Dear colleague,

While a transparent film is etched under a laser beam, one full period of its reflectance removes the depth $\lambda/(2\sqrt{n^2-\sin^2\theta})$. That period runs from one maximum to the next maximum. The first calculation below is wrong because it lets the period end at the minimum; the mended derivation follows it.

\textbf{Premises and readings.} A planar silicon nitride film of real refractive index $n$ lies on smooth silicon, which fills the half-space beneath. Until the film is cleared, its thickness is $d(t)=d_0-vt$ with a constant etch rate $v$ and $d_0=400$~nm. A monochromatic beam of vacuum wavelength $\lambda=670$~nm arrives from vacuum at $\theta=10^\circ$ to the surface normal, with its electric field perpendicular to the plane of incidence. Fields vary as $e^{-i\omega t}$, and $R$ is the ratio of reflected to incident power.

The model assumes $n=2.0$ for the nitride and $N_s=3.8+0.02\,i$ for the silicon, both constant during the etch. The imaginary part of $N_s$ represents absorption: the photon energy is 1.85 eV, above the compiled fundamental gap of silicon, 1.12 eV at 300 K (Wing 2021).

Take a trace with an isolated maximum at $t_1=32$~s, the next minimum at $t_2=74$~s and the next isolated maximum at $t_3=116$~s. Write $\tau=t_2-t_1=42$~s and
\begin{equation}
q=\sqrt{n^2-\sin^2\theta}.
\label{q}
\end{equation}

\textbf{Wrong attempt: the rate it reaches is false.}
\begin{quote}
The wave reflected at the lower face of the film crosses the film twice and gains the phase $\varphi=4\pi qd/\lambda$. Between the maximum and the next minimum the reflectance runs through its whole range, so this interval is one period:
\begin{equation}
|\Delta\varphi|=2\pi \quad\mbox{between } t_1 \mbox{ and } t_2 .
\label{slip}
\end{equation}
The depth removed in the time $\tau$ is then $\lambda/(2q)$, and the etch rate is
\begin{equation}
v_{\rm wrong}=\frac{\lambda}{2q\tau}=4.00\ \mathrm{nm/s}.
\label{wrongrate}
\end{equation}
\end{quote}

\textbf{The symptom.} At the rate (\ref{wrongrate}) the film would be gone at $d_0/v_{\rm wrong}=99.9$~s. From then on the beam would meet bare silicon. Moving a bare planar interface changes the phase of the reflected wave and leaves its power unchanged, so $R$ would be constant. The trace nevertheless has an isolated maximum later, at 116~s. The rate (\ref{wrongrate}) therefore contradicts the trace from which it was taken.

\textbf{The faulty line} is equation (\ref{slip}). A period is an interval after which the signal repeats its value and its direction of change. At $t_1$ the reflectance is at its maximum and at $t_2$ at its minimum, so it has not repeated. Running once through the range of values is half of the cycle; the way back is the other half.

\textbf{Mended derivation.} The wave vector component along the surface is the same in vacuum and in the film, namely $(2\pi/\lambda)\sin\theta$. In the film the total wave number is $2\pi n/\lambda$, so the component along the normal is $2\pi q/\lambda$. A passage down and up through the film adds the phase
\begin{equation}
\varphi=2\,\frac{2\pi q}{\lambda}\,d=\frac{4\pi q d}{\lambda}.
\label{phase}
\end{equation}

Let $r_{01}$ be the amplitude reflection coefficient from vacuum to film and $r_{12}$ that from film to silicon. With $q_s=\sqrt{N_s^2-\sin^2\theta}$, taken with positive real part, the Fresnel formulas for this polarization are
\begin{equation}
r_{01}=\frac{\cos\theta-q}{\cos\theta+q},\qquad
r_{12}=\frac{q-q_s}{q+q_s}.
\label{fresnel}
\end{equation}
From the film side the upper face reflects with $-r_{01}$, and the product of its two transmission coefficients is $1-r_{01}^2$. The sum over all internal reflections is a geometric series with ratio $-r_{01}r_{12}e^{i\varphi}$, whose modulus is below 1:
\begin{equation}
r=r_{01}+\frac{(1-r_{01}^2)\,r_{12}e^{i\varphi}}{1+r_{01}r_{12}e^{i\varphi}}
=\frac{r_{01}+r_{12}e^{i\varphi}}{1+r_{01}r_{12}e^{i\varphi}}.
\label{airy}
\end{equation}

Since $q>\cos\theta$ for $n>1$, one can write $r_{01}=-a$ and $r_{12}=-b\,e^{i\delta}$, where $a$ and $b$ lie between 0 and 1 and $\delta$ does not depend on $d$. With $y=\cos(\varphi+\delta)$, the squared modulus of (\ref{airy}) is
\begin{equation}
R=\frac{a^2+b^2+2ab\,y}{1+a^2b^2+2ab\,y}.
\label{R}
\end{equation}
Its derivative is
\begin{equation}
\frac{dR}{dy}=\frac{2ab(1-a^2)(1-b^2)}{(1+a^2b^2+2ab\,y)^2}>0 .
\label{slope}
\end{equation}
The reflectance thus rises steadily with $y$. Its maxima lie at $y=1$ and its minima at $y=-1$:
\begin{equation}
R_{\max}=\left(\frac{a+b}{1+ab}\right)^2=0.3458,\qquad
R_{\min}=\left(\frac{a-b}{1-ab}\right)^2=0.0009.
\label{extremes}
\end{equation}

The cosine goes from $1$ to $-1$ when its argument changes by $\pi$, and it returns to $1$ after a change of $2\pi$. In place of (\ref{slip}) the correct line is therefore
\begin{equation}
|\Delta\varphi|=\pi \quad\mbox{between } t_1 \mbox{ and } t_2 .
\label{mended}
\end{equation}
The constant $\delta$ cancels in this difference, so the depth per fringe does not contain the index of the silicon. By (\ref{phase}), a full period with $|\Delta\varphi|=2\pi$ removes
\begin{equation}
\Lambda=\frac{\lambda}{2\sqrt{n^2-\sin^2\theta}}=168\ \mathrm{nm},
\label{period}
\end{equation}
and the passage from maximum to minimum removes $\Lambda/2=84.1$~nm. The fringe time is $T=2\tau=84$~s, and the etch rate is
\begin{equation}
v=\frac{\Lambda}{T}=\frac{\lambda}{4q\tau}=2.00\ \mathrm{nm/s}.
\label{rate}
\end{equation}

The second maximum confirms the fringe time, because $t_3-t_1=84$~s. The symptom has gone as well: at the rate (\ref{rate}) the film clears at $d_0/v=200$~s, after the maximum at 116~s.

At the mended rate the calculated reflectance has its maxima near 32~s and 116~s and the minimum between them near 74~s, as in the trace; at the wrong rate it oscillates twice as fast and stays constant once the film is gone. Both curves show $R$ against the time $t$ for $d_0=400$~nm, $\lambda=670$~nm, $\theta=10^\circ$, $n=2.0$ and $N_s=3.8+0.02\,i$.

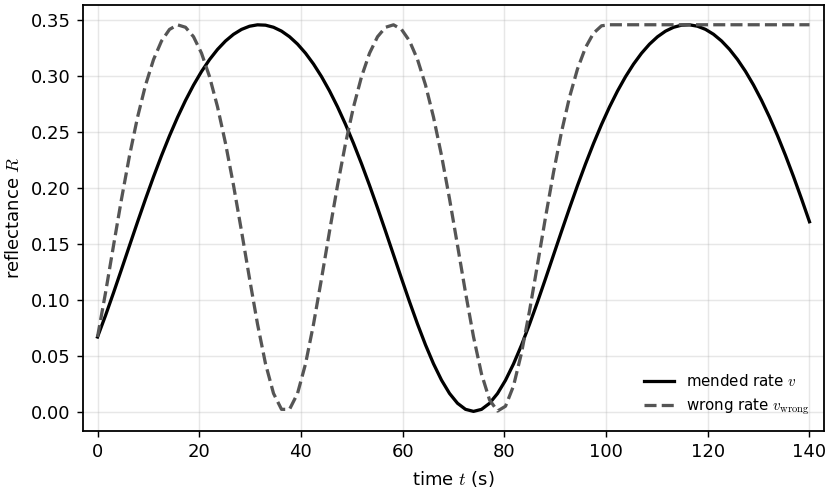

\textbf{Size of the error.} Dividing (\ref{wrongrate}) by (\ref{rate}) gives
\begin{equation}
\frac{v_{\rm wrong}}{v}=2 .
\label{ratio}
\end{equation}
The slip overstates the rate by 2.00~nm/s, which is as much as the rate itself. The factor 2 does not depend on $\lambda$, $n$ or $\theta$, since these enter both rates through the same $\Lambda$.

For a timed etch the error turns into missing depth. Suppose 200~nm of nitride are to be removed. The wrong rate sets the stop at 50.0~s after the start. In that time the true rate removes 100~nm, half of the intended depth. The correct duration is 99.9~s.

For your trace this means: divide $\Lambda$ by the time between neighbouring maxima, or divide $\Lambda/2$ by the time between a maximum and the neighbouring minimum. Under the premises above both quotients are the same etch rate.

With best regards